# Travel range under charge drive with a parasitic capacitance

A movable plate of area $A$ faces a fixed plate across a gap $g$. The displacement $x$ is counted from the unloaded position and is positive when the gap closes. Two questions are answered here: how far can the plate be held at rest by a fixed charge, and how far can it swing out when that charge is applied suddenly?

Cover the text below each **Predict** prompt, write down your answer, and then read on.

## 1. Premises and conventions

1. The plates are rigid, stay parallel and have no fringing field. With $C_0=\varepsilon_0A/g$, the actuator capacitance is
$$C(x)=\frac{C_0}{1-x/g}.$$
2. A constant capacitance $C_p=pC_0$, with $p\ge 0$, lies in parallel with the actuator.
3. The suspension is a linear spring of stiffness $k$, relaxed at $x=0$. A rigid stop sits at $x=g$, and motion is studied for $0\le x<g$.
4. The drive places a total charge $Q$ on the node shared by $C$ and $C_p$, then disconnects. No charge leaks away. $Q$ is the sum of the charges on both capacitors.
5. Charge moves between the two capacitors without resistance or inductance, so both have the same voltage at every instant. There is no built-in voltage and no trapped charge.

The scaled displacement is $u=x/g$. An abbreviation that recurs throughout is
$$s(u)=1+p(1-u).$$
It is positive for $0\le u\le 1$, and its derivative is $s'(u)=-p$.

**Predict.** The total charge is fixed. Is the charge on the actuator fixed too?

The common voltage is $V=Q/(C+C_p)$, so the actuator carries
$$Q_a=CV=Q\,\frac{C}{C+C_p}=\frac{Q}{1+p(1-u)}=\frac{Q}{s}.$$
For $p>0$ this grows as the gap closes: the parasitic capacitor hands charge over to the actuator. For $p=0$ it stays equal to $Q$. The instability derived below comes from this transfer.

## 2. The potential energy

After disconnection no source does work on the system. The energy available to the plate is therefore the spring energy plus the energy of both capacitors at fixed $Q$:
$$U(x)=\frac12kx^2+\frac{Q^2}{2(C+C_p)}.$$
The total capacitance is
$$C+C_p=C_0\left(\frac1{1-u}+p\right)=C_0\,\frac{s}{1-u}.$$
Divide the energy by $kg^2$ and define the load parameter
$$\lambda=\frac{Q^2}{2C_0kg^2}.$$
The scaled energy $W=U/(kg^2)$ becomes
$$W(u)=\frac{u^2}{2}+\lambda\,\varphi(u),\qquad \varphi(u)=\frac{1-u}{s(u)}.$$

**Predict.** What is $\varphi'(u)$? Use the quotient rule and look for a cancellation.

The numerator of the derivative is $-s-(1-u)(-p)=-s+p(1-u)=-1$. Hence
$$\varphi'(u)=-\frac1{s^2},\qquad W'(u)=u-\frac{\lambda}{s^2}.$$

This agrees with a direct force calculation. The field of one plate acting on the charge of the other gives an attraction $Q_a^2/(2\varepsilon_0A)=Q_a^2/(2C_0g)$. Inserting $Q_a=Q/s$ and dividing by $kg$ gives $\lambda/s^2$, which is the second term of $W'$ with the sign of a closing force.

## 3. Equilibrium and its stability

At rest the forces balance, so $W'(u)=0$. This fixes the load that belongs to each position:
$$\lambda=S(u),\qquad S(u)=u\,[1+p(1-u)]^2.$$

**Predict.** Which quantity must be positive if a small push is to be followed by a return?

The plate has a stable equilibrium where $W$ has a strict minimum, and $W''>0$ ensures one. Differentiating $W'$ at constant $\lambda$ gives
$$W''(u)=1-\frac{2p\lambda}{s^3}.$$
Here $1$ is the scaled stiffness of the spring, and the negative term is the softening by charge transfer. On the equilibrium curve $\lambda=us^2$, so
$$W''=1-\frac{2pu}{s}=\frac{s-2pu}{s}=\frac{1+p-3pu}{s}.$$
The denominator is positive. The sign therefore changes where $3pu=1+p$:
$$\boxed{\;u_s=\frac13\left(1+\frac1p\right)\;}$$
This applies for $p>0$. Positions with $u<u_s$ are stable. Positions with $u>u_s$ are maxima of $W$ and are unstable.

The same point is the peak of the load curve, because
$$S'(u)=s^2-2pus=s\,(1+p-3pu).$$
To find the load there, use $s(u_s)=1+p-pu_s=\tfrac23(1+p)$:
$$\lambda_s=u_s\,s(u_s)^2=\frac{4(1+p)^3}{27p}.$$

Suppose that $u_s<1$ and the charge is raised slowly from zero. The plate follows the stable branch up to $u_s$. For $\lambda>\lambda_s$ every position in the gap has $S(u)<\lambda$. Since $W'=(S-\lambda)/s^2$, the net force then closes the gap everywhere, and the plate runs to the stop.

**Predict.** For which $p$ can every position in the open gap be held stably?

The requirement is $u_s\ge1$, or $1+1/p\ge3$. This gives
$$p\le\frac12.$$
The equality is included: at $p=1/2$ the stability limit coincides with the stop, and each position $u<1$ remains stable. At $p=0$ the stability expression reduces to $W''=1$, so the whole gap is stable in that case as well.

The opposite limit offers a check. Let $p\to\infty$ while $V_0=Q/C_p$ is held fixed. At each $u<1$ the voltage $Q/(C+C_p)$ tends to $V_0$. Dividing $\lambda=us^2$ by $p^2$ gives
$$\frac{C_0V_0^2}{2kg^2}=u(1-u)^2,$$
which is the force balance of a plate driven at constant voltage. Correspondingly, $u_s\to1/3$.

## 4. A sudden charge step

Now the plate starts at rest at $u=0$. At time zero the full charge $Q$ is placed on the node before the plate moves, and the node is disconnected. There is no mechanical damping.

**Predict.** Does the plate stop where the forces balance?

It does not. It reaches the balance point with kinetic energy and swings past it. A turning point is set by zero velocity, so the condition comes from energy.

Let $m$ be the moving mass and $\tau=t\sqrt{k/m}$ the scaled time. With $v=du/d\tau$, the kinetic energy divided by $kg^2$ is $v^2/2$. Energy conservation after the step reads
$$\frac{v^2}{2}+W(u)=W(0)=\frac{\lambda}{1+p}.$$
The right-hand side is the electrical energy just after charging. Solving for the kinetic term,
$$\frac{v^2}{2}=\lambda\left[\frac1{1+p}-\frac{1-u}{s}\right]-\frac{u^2}{2}.$$

**Predict.** Put the bracket over a common denominator. What remains in the numerator?

The numerator is
$$s-(1-u)(1+p)=1+p(1-u)-(1-u)-p(1-u)=u.$$
The kinetic energy therefore factorises:
$$\frac{v^2}{2}=\frac{\lambda u}{(1+p)s}-\frac{u^2}{2}
=\frac{u}{(1+p)s}\,\bigl[\lambda-D(u)\bigr],$$
$$D(u)=\frac{1+p}{2}\,u\,(1+p-pu).$$
The prefactor is positive for $0<u<1$. The plate thus keeps moving outward as long as $D(u)<\lambda$, and its speed vanishes where $D(u)=\lambda$. The function $D$ gives the load whose peak displacement is $u$, provided that the plate can reach $u$ and turns there.

It does set out in the right direction: $W'(0)=-\lambda/(1+p)^2$ is negative, so the initial force closes the gap.

## 5. Where the outward swing loses its turning point

**Predict.** $D(u)$ is a parabola for $p>0$. What happens to the motion when $\lambda$ exceeds its maximum?

Then $D(u)=\lambda$ has no solution, the speed does not vanish inside the gap, and the plate reaches the stop. The maximum follows from
$$D'(u)=\frac{1+p}{2}\,(1+p-2pu)=0,$$
which gives
$$\boxed{\;u_d=\frac12\left(1+\frac1p\right)\;}$$
At this point $1+p-pu_d=(1+p)/2$, and the threshold load is
$$\lambda_d=D(u_d)=\frac{(1+p)^3}{8p}.$$
This is an instability threshold inside the gap when $u_d<1$.

We still have to show that the plate turns back below the threshold. Let $u_m<u_d$ be the first solution of $D(u_m)=\lambda$. Inserting $\lambda=\tfrac12(1+p)u_ms(u_m)$ into $W'$ gives
$$W'(u_m)=u_m-\frac{(1+p)u_m}{2s(u_m)}
=\frac{u_m\,(1+p-2pu_m)}{2s(u_m)}.$$
This is positive for $u_m<u_d$. The net force at the turning point opens the gap, so the plate returns. Solving the quadratic $D(u_m)=\lambda$ and choosing the root that vanishes with $\lambda$ gives the peak:
$$u_m=\frac{1+p-\sqrt{(1+p)^2-\dfrac{8p\lambda}{1+p}}}{2p}.$$

**Predict.** What happens exactly at $\lambda=\lambda_d$?

Completing the square yields
$$\lambda_d-D(u)=\frac{p(1+p)}{2}(u_d-u)^2.$$
The outward speed is therefore
$$v=(u_d-u)\sqrt{\frac{pu}{s}}.$$
It falls in proportion to the remaining distance near $u_d$, so the travel time diverges logarithmically. The plate approaches $u_d$ without reaching it in finite time. The value $u_d$ is thus the upper bound of the peaks from which the plate returns.

## 6. What full-gap travel means

For a charge step, the requirement $u_d\ge1$ gives
$$p\le1.$$
In this range $D$ rises throughout the open gap. Each peak $u_m<1$ can then be selected by its load $\lambda=D(u_m)$, and the plate returns from it. The case $p=0$ is included, because there $D=u/2$ also rises.

Freedom from this instability does not rule out contact. For $p\le1$, the plate reaches the stop with nonzero speed when $\lambda>D(1)=(1+p)/2$. That is an overshoot across the whole gap, without a prior maximum of $D$.

| Parasitic ratio | Positions held at rest | Peaks after a charge step |
|---|---|---|
| $0\le p\le1/2$ | every $u<1$ | every $u<1$ |
| $1/2<p\le1$ | $u<u_s$ | every $u<1$ |
| $p>1$ | $u<u_s$ | $u<u_d$ |

**Predict.** Since $u_d$ is larger than $u_s$, does the charge step also tolerate more charge?

Compare the loads for $p>1$, where both thresholds lie inside the gap:
$$\frac{\lambda_d}{\lambda_s}=\frac{(1+p)^3}{8p}\cdot\frac{27p}{4(1+p)^3}=\frac{27}{32}.$$
Because $\lambda$ is proportional to $Q^2$, the threshold charges obey
$$\frac{Q_d}{Q_s}=\sqrt{\frac{27}{32}}.$$
The step tolerates less charge but permits a larger momentary displacement. The two statements are compatible because $u_d$ bounds a turning point, while $u_s$ bounds a resting position.

## 7. Illustration: a gold varactor above a buried line

Consider a model varactor with a square gold plate of side 100 µm and a gap of 3 µm. Its drive node includes a buried interconnect line of width 5 µm and length 500 µm. The line lies 2 µm above a grounded conductor, separated from it by an insulator of assumed relative permittivity 4. Both capacitors are treated as parallel plates, and the line supplies all of the parasitic capacitance.

### The travel limits

The capacitances are
$$C_0=\frac{\varepsilon_0A}{g},\qquad C_p=\frac{\varepsilon_r\varepsilon_0w_\ell\ell}{d},$$
where $w_\ell$ and $\ell$ are the width and length of the line and $d$ is the insulator thickness. They come to 29.5 fF and 44.3 fF, so $p=$ 1.50.

**Predict.** Which row of the table applies?

This ratio exceeds 1, so both limits lie inside the gap:

| Limit | $x/g$ | $x$ (µm) |
|---|---|---|
| Held at rest | 0.556 | 1.67 |
| Peak after a charge step | 0.833 | 2.50 |

Neither limit contains the spring stiffness. The stiffness enters when the displacement is converted into charge.

### The spring

The plate hangs on four equal gold beams, each of width $b=$ 10 µm, thickness $h=$ 1 µm and length $L=$ 100 µm. The model assumes single-crystal beams with edges along the cubic axes. One end of each beam is clamped; the other moves with the plate without rotating and transmits no axial force. Slopes are small and the beams are slender.

For uniaxial stress $\sigma$ along a cubic axis, let $e_1$ be the axial strain and $e_2$ each transverse strain. Then
$$\sigma=C_{11}e_1+2C_{12}e_2,\qquad 0=C_{12}e_1+(C_{11}+C_{12})e_2.$$
Eliminating $e_2$ gives Young's modulus along the beam:
$$E=\frac{\sigma}{e_1}=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}}.$$
The compiled room-temperature values for gold, $C_{11}=$ 192.44 GPa and $C_{12}=$ 162.98 GPa (listed by D. N. Blaschke), give $E=$ 43.0 GPa.

A beam without distributed load bends into a cubic curve. With $z$ the position along the beam divided by $L$, and $\delta$ the end displacement, the end conditions select the deflection $\delta(3z^2-2z^3)$. The second moment of area is $I=bh^3/12$, and the bending energy is
$$\frac{EI\delta^2}{2L^3}\int_0^1(6-12z)^2dz=\frac12\,\frac{12EI}{L^3}\,\delta^2.$$
One beam thus has stiffness $12EI/L^3=Ebh^3/L^3$. Four beams in parallel give
$$k=\frac{4Ebh^3}{L^3},$$
which is 1.72 N/m for this model.

### Charge, peak and rest position

From $Q=\sqrt{2C_0kg^2\lambda}$, the threshold charges are $Q_s=$ 1.19 pC for slow charging and $Q_d=$ 1.09 pC for a step. Just after a step of charge $Q_d$, before the plate moves, the node voltage $Q_d/(C_0+C_p)$ is 14.8 V.

Now apply a step of 0.95 times $Q_d$.

**Predict.** Can the plate pass the static limit and still return?

The peak formula gives $u_m=$ 0.573. This lies beyond $u_s$ and below $u_d$, so the plate passes the static limit and returns.

If weak damping is then added to the model, mechanical energy decreases and confines the plate to the well between $0$ and $u_m$. The load curve $S$ rises to $u_s$ and then falls, so it crosses this load at most twice within the gap. Since $W'(0)<0$ and $W'(u_m)>0$, the well contains one equilibrium, a minimum. The plate settles there, at $u=$ 0.266, below the static limit.

The charge step of 0.95 times $Q_d$ and the settling after it can be read from the load curves $S(u)$ and $D(u)$, plotted here for $p=$ 1.50. The horizontal line of the applied load meets $D$ at the peak $u_m$, between $u_s$ and $u_d$, and first meets $S$ at the rest position, well below $u_s$. The maximum of $D$ is lower than that of $S$ but lies at a larger displacement.

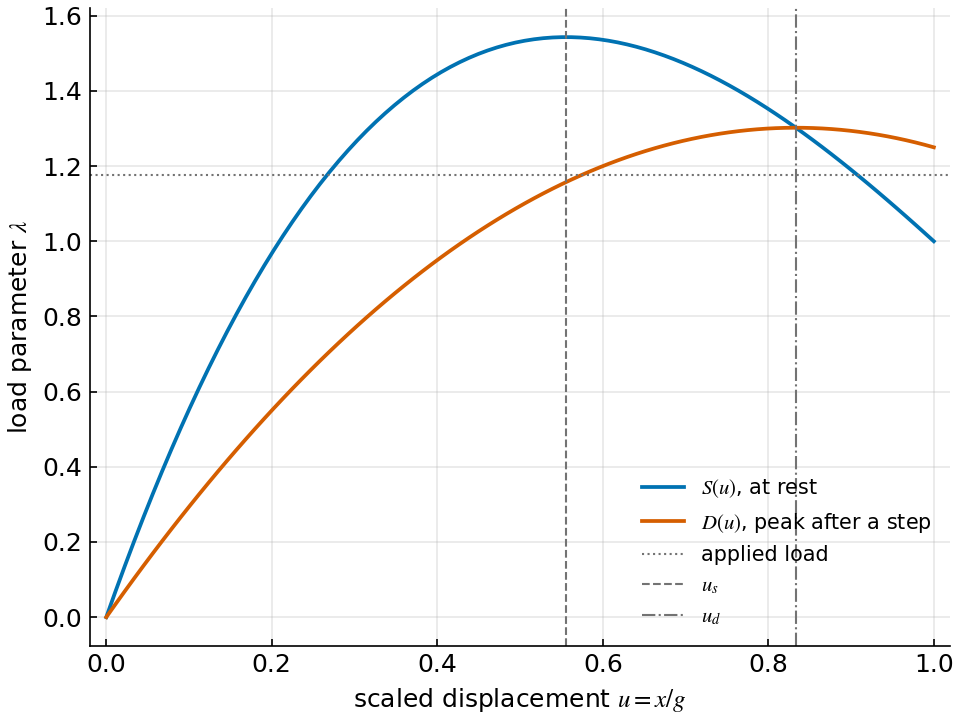

### Shortening the line

With the other dimensions unchanged, $p$ is proportional to $\ell$. Setting $C_p=pC_0$ and solving for the length gives
$$\ell=\frac{p\,d\,A}{\varepsilon_r\,g\,w_\ell}.$$
Full-gap travel at rest requires $p\le1/2$, hence a line no longer than 167 µm. Full-gap peaks after a charge step require $p\le1$, hence a line no longer than 333 µm.